# The peak of the phosphorus vacancy content on the Ga-rich solidus of GaP

## System and conventions

A GaP crystal is in equilibrium with a Ga–P melt at fixed pressure. The melt has phosphorus atom fraction $x$, and the variable $y=1-2x$ runs from 0 for the stoichiometric melt to 1 for pure gallium. As the melt moves along the liquidus, the coexisting crystal moves along the solidus. The crystal melts congruently at $T_m$, where $y=0$. Its entropy of fusion per mole of GaP formula units is $S$, and its enthalpy of fusion is $L=T_mS$.

The activities $a_{\rm Ga}$ and $a_{\rm P}$ refer to the pure liquid elements at the same temperature and pressure. Moving phosphorus from lattice sites into pure liquid phosphorus leaves neutral vacancies and costs an enthalpy $h$ per mole. For a vacant site fraction $c\ll1$, the law of mass action gives

$$c\,a_{\rm P}=A\,e^{-h/RT},\tag{1}$$

with $A$ and $h$ taken as constant and $R$ the gas constant. In this dilute limit the chemical potential of GaP is taken as that of the perfect crystal.

Let $g(x,T)$ be the Gibbs energy of mixing per mole of atoms in the melt, and let a subscript $x$ denote a derivative at fixed $T$. The tangent rule for partial molar quantities reads

$$RT\ln a_{\rm P}=g+(1-x)g_x,\qquad RT\ln a_{\rm Ga}=g-xg_x.\tag{2}$$

A regular melt with constant interaction energy $W$ has

$$g=RT\,[x\ln x+(1-x)\ln(1-x)]+Wx(1-x).\tag{3}$$

We seek the depression $\theta=T_m-T$ at which $c$ is greatest, and mark values at that point with a star.

> **Predict.** Cooling lowers the Boltzmann factor in (1), but it also drains phosphorus from the Ga-rich melt. Which effect wins just below $T_m$? Check your answer at the end of the first step.

## Route 1: construct the liquidus, then maximise

### Step 1. The liquidus

Equations (2) and (3) give

$$RT\ln a_{\rm P}=RT\ln x+W(1-x)^2,\qquad RT\ln a_{\rm Ga}=RT\ln(1-x)+Wx^2.$$

Put $x=(1-y)/2$ and add the two. The sum of the chemical potentials exceeds its value in the stoichiometric melt at the same temperature by $RT\ln(1-y^2)+Wy^2/2$.

Take the heat capacities of crystal and stoichiometric melt as equal. That melt then lies above the crystal in Gibbs energy by $S(T_m-T)$ per mole of GaP. At equilibrium the two differences add to zero:

$$S(T_m-T)+RT\ln(1-y^2)+\tfrac12Wy^2=0.$$

This equation is linear in $T$, so

$$T(y)=\frac{Q}{S-R\ln(1-y^2)},\qquad Q=L+\tfrac12Wy^2.\tag{4}$$

With $D=2RT_m-W$, taken as positive, expansion about $y=0$ gives

$$\theta=\frac{Dy^2}{2S}\left[1+\left(\frac{RT_m}{D}-\frac RS\right)y^2+O(y^4)\right].\tag{5}$$

The temperature falls in second order in $y$, whereas $\ln a_{\rm P}$ falls in first order, by $Dy/(2RT_m)$. The loss of phosphorus activity therefore wins at first, and $c$ rises on cooling.

### Step 2. The slope of the vacancy content

Inserting the activity into (1) gives

$$R\ln c=R\ln(2A)-R\ln(1-y)-\frac BT,\qquad B=h+\tfrac14W(1+y)^2.\tag{6}$$

Differentiating the reciprocal of (4) gives

$$\frac{d(1/T)}{dy}=\frac{y\kappa}{Q},\qquad \kappa=\frac{2R}{1-y^2}-\frac WT.$$

We require $Q>0$ and $\kappa>0$ along the liquidus. Since $\kappa=g_{xx}/(2T)$, the second condition says that the melt is locally stable against unmixing.

> **Predict.** Differentiate (6) along the liquidus. Does $\kappa$ affect the composition at which the slope vanishes?

The derivative is

$$R\frac{d\ln c}{dy}=\frac{R}{1-y}-\frac{W(1+y)}{2T}-\frac{By\kappa}{Q}.$$

The first two terms combine to $(1+y)\kappa/2$, so $\kappa$ is a common factor and does not move the zero:

$$R\frac{d\ln c}{dy}=\frac{\kappa f(y)}{2Q},\qquad f=(1+y)Q-2yB=L-(2h-H)y-\tfrac12Wy^2.\tag{7}$$

Here $H=L-W/2$. Two moles of atoms in the stoichiometric melt have a mixing enthalpy $W/2$, so $H$ is the enthalpy needed to turn one mole of GaP into the pure liquid elements.

### Step 3. The maximum

> **Predict.** Evaluate $f$ at both ends of the liquidus. What condition on $h$ guarantees a peak?

The end values are $f(0)=L>0$ and $f(1)=2(H-h)$. For $h>H$ the polynomial $f$, of degree at most two, changes sign once between them, from positive to negative. The vacancy content thus has a single maximum, at

$$y_*=\frac{2L}{2h-H+\sqrt{(2h-H)^2+2WL}},\qquad \theta_*=T_m-T(y_*).\tag{8}$$

Now let $h$ grow with the other parameters fixed. Then $y_*=L/(2h-H)$, with a relative correction of order $h^{-2}$. To leading order $y_*=L/(2h)$, and (5) gives $\theta_*\simeq\theta_0$, where

$$\boxed{\theta_0=\frac{T_m^2\,S\,(2RT_m-W)}{8h^2}}\tag{9}$$

Keeping $H$ in the denominator of $y_*$ gives the next approximation,

$$\theta_1=\frac{\theta_0}{[1-H/(2h)]^2},\qquad \frac{\theta_*}{\theta_0}=1+\frac Hh+O(h^{-2}).\tag{10}$$

## Route 2: balance enthalpies with the Gibbs–Duhem relation

This route starts again from (1) and (2). It leaves $g(x,T)$ as an unspecified smooth function and does not use the liquidus (4).

### Step 1. Three differential relations

Write $\beta=1/(RT)$, and let $h_{\rm mix}$ be the mixing enthalpy per mole of atoms. Let $H$ again be the enthalpy of turning one mole of GaP into the pure liquids, now allowed to depend on temperature.

Equation (1), and the van 't Hoff equation for the equilibrium constant $a_{\rm Ga}a_{\rm P}$, give

$$d\ln c+d\ln a_{\rm P}=-h\,d\beta,\qquad d\ln a_{\rm Ga}+d\ln a_{\rm P}=-H\,d\beta.\tag{11}$$

> **Predict.** Two activities must be eliminated to obtain $d\ln c/d\beta$. Which property of the melt supplies the third equation?

The activities in one phase are tied by the Gibbs–Duhem relation. By (2), $\beta g=(1-x)\ln a_{\rm Ga}+x\ln a_{\rm P}$. By (2) and the Gibbs–Helmholtz equation,

$$d(\beta g)=h_{\rm mix}\,d\beta+(\ln a_{\rm P}-\ln a_{\rm Ga})\,dx.$$

Differentiating the first expression and comparing it with the second leaves

$$(1-x)\,d\ln a_{\rm Ga}+x\,d\ln a_{\rm P}=h_{\rm mix}\,d\beta.\tag{12}$$

### Step 2. The composition at the peak

Eliminating $a_{\rm Ga}$ between (11) and (12) gives $y\,d\ln a_{\rm P}=-N\,d\beta$, with $N=(1-x)H+h_{\rm mix}$. Hence

$$\frac{d\ln c}{d\beta}=-\left(h-\frac Ny\right).\tag{13}$$

The bracket is the enthalpy of making one mole of vacancies at unchanged melt composition. The released mole of phosphorus combines with $1/y$ moles of melt atoms to form $(1-x)/y$ moles of GaP, and this crystallisation returns the heat $N/y$. The vacancy content is stationary where that heat equals the cost $h$.

> **Predict.** What is $N$ at the melting point, and where does the balance lie when $h$ is large?

At $x=1/2$ the enthalpy of fusion is $L=H+2h_{\rm mix}$, so $N=L/2$. The term $N/y$ exceeds $h$ as $y\to0$. For large $h$ it falls below $h$ at small $y$, where $N=L/2+O(y)$, so to leading order

$$y_*=\frac{L}{2h}.\tag{14}$$

### Step 3. The temperature at that composition

The Gibbs energy of dissolution, $\Delta=\mu_{\rm Ga}+\mu_{\rm P}-\mu_{\rm GaP}$, is zero all along the liquidus. By (2), its composition-dependent part is $2g+(1-2x)g_x$, whose $x$ derivative is $y\,g_{xx}$. Its temperature derivative is minus the entropy of dissolution. Because $\Delta=0$, that entropy is $Q/T$, where $Q$ now denotes the enthalpy of dissolving one mole of GaP in a large amount of melt.

Setting $d\Delta=0$ and $dx=-dy/2$ gives

$$\frac{dT}{dy}=-\frac{y\,T\,g_{xx}}{2Q}.\tag{15}$$

For positive $g_{xx}$ and $Q$, $\beta$ increases with $y$, so the sign change in (13) marks a maximum of $c$.

> **Predict.** Integrate (15) for small $y$. Which single property of $g$ remains in the answer?

At the melting point $Q/T=S$. To leading order, therefore, $\theta=g_{xx}y^2/(4S)$, with the curvature $g_{xx}$ taken at $x=1/2$ and $T_m$. Inserting (14) yields

$$\theta_0=\frac{T_m^2\,S\,g_{xx}}{16h^2}.\tag{16}$$

The regular melt (3) has $g_{xx}=4RT_m-2W$ there, which turns (16) into (9). With constant $H$ it also has $N=(1-x)(H+Wx)$, so that $2(N-hy)=f(y)$. The two routes then agree on the full root (8) as well.

## A model calculation

Take a model of GaP with the assumed parameters $T_m=$ 1750 K, $S=$ 60 J/(mol K), $W=$ −10 kJ/mol and $h=$ 300 kJ/mol. The results below belong to this model. It has $L=$ 105 kJ/mol and $H=$ 110 kJ/mol, so $h>H$. Since $-2L<W<0$, both $Q$ and $\kappa$ are positive.

Equation (9) gives $\theta_0=$ 9.98 K, less than a hundredth of $T_m$.

> **Predict.** Is $\theta_0\ll T_m$ enough to make $\theta_0$ close to $\theta_*$?

By (10) the first correction is set by $H/h$, which is 0.367 here. Equation (8) puts the peak at $x_*=$ 0.393 and $\theta_*=$ 15.2 K, about one and a half times $\theta_0$, so a small $\theta_0/T_m$ is not enough. By (6), the vacancy content at the peak is 1.16 times its value at $T_m$.

How does the vacancy content rise and fall as the crystal cools along the solidus? The plot shows $c/c(T_m)$ from (4) and (6) against $\theta$ for this model, with $h=$ 300 kJ/mol: it climbs steeply just below $T_m$, where the loss of phosphorus activity wins, and declines slowly once the Boltzmann factor takes over. The estimate $\theta_0$ lies on the rising side of the broad peak, so it misses the position $\theta_*$ although $c$ there is already close to its maximum.

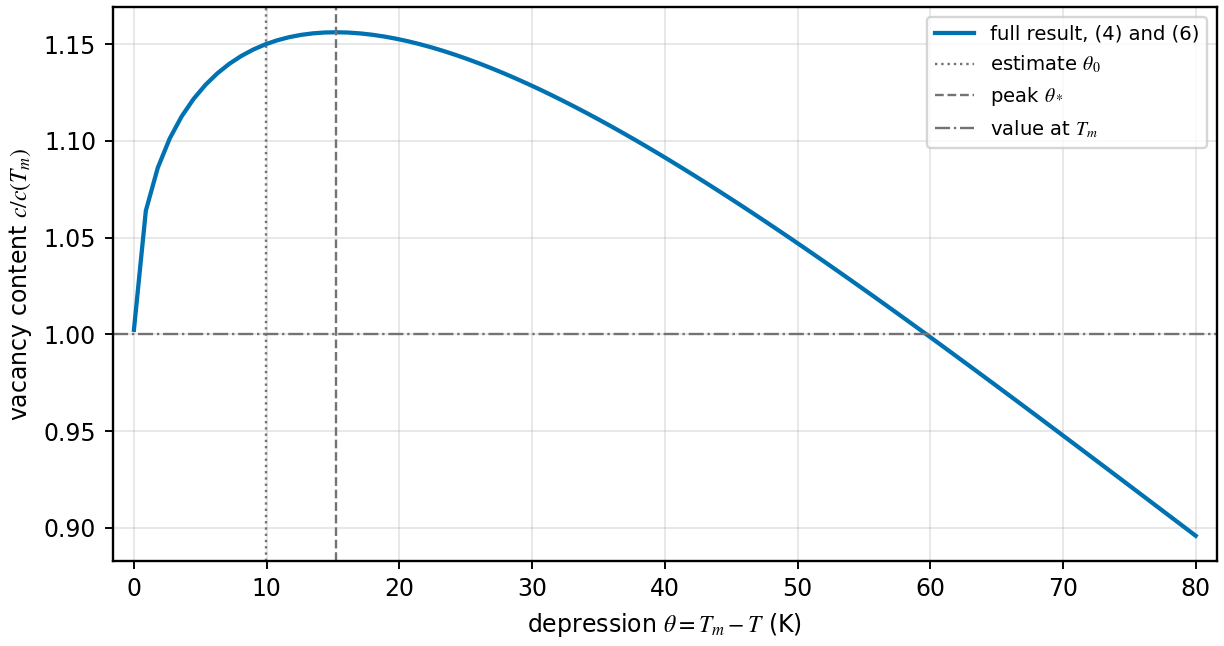

The table adds two further assumed values of $h$. In each row $\theta_1$ lies nearer to $\theta_*$ than $\theta_0$ does.

| $h$ (kJ/mol) | $y_*$ | $\theta_0$ (K) | $\theta_1$ (K) | $\theta_*$ (K) |
|---|---|---|---|---|
| 200 | 0.364 | 22.5 | 42.7 | 44.7 |
| 300 | 0.215 | 9.98 | 15.0 | 15.2 |
| 600 | 0.0964 | 2.49 | 3.02 | 3.03 |

## What each route assumes

> **Predict.** If the melt is not regular, which of (8), (14) and (16) still follow?

Equations (14) and (16) still follow, because (3) entered Route 2 after they were derived.

**Both routes** assume equilibrium at fixed pressure, congruent melting at $x=1/2$, a locally stable melt and a positive enthalpy of dissolution. Both use dilute neutral vacancies obeying (1), with $h$ and $a_{\rm P}$ referred to liquid phosphorus, and the chemical potential of the perfect crystal.

**Route 1** adds a regular melt with constant $W$, and equal heat capacities of crystal and stoichiometric melt. With $h>H$ it gives the single maximum (8) on the whole Ga-rich branch. Equation (8) reduces to (9) when $h\gg L$ and $h\gg|W|$, together with $y_*^2RT_m/D\ll1$ and $y_*^2R/S\ll1$ for the bracket in (5).

**Route 2** assumes that the Gibbs energies are smooth near the melting point. It takes $h$ large enough that $N$ and $Tg_{xx}/Q$ change by small fractions between the melting point and the peak. It then gives the local maximum (16) in terms of $T_m$, $S$, $h$ and the curvature $g_{xx}$. The regular melt enters at the last step, to replace that curvature by $2(2RT_m-W)$.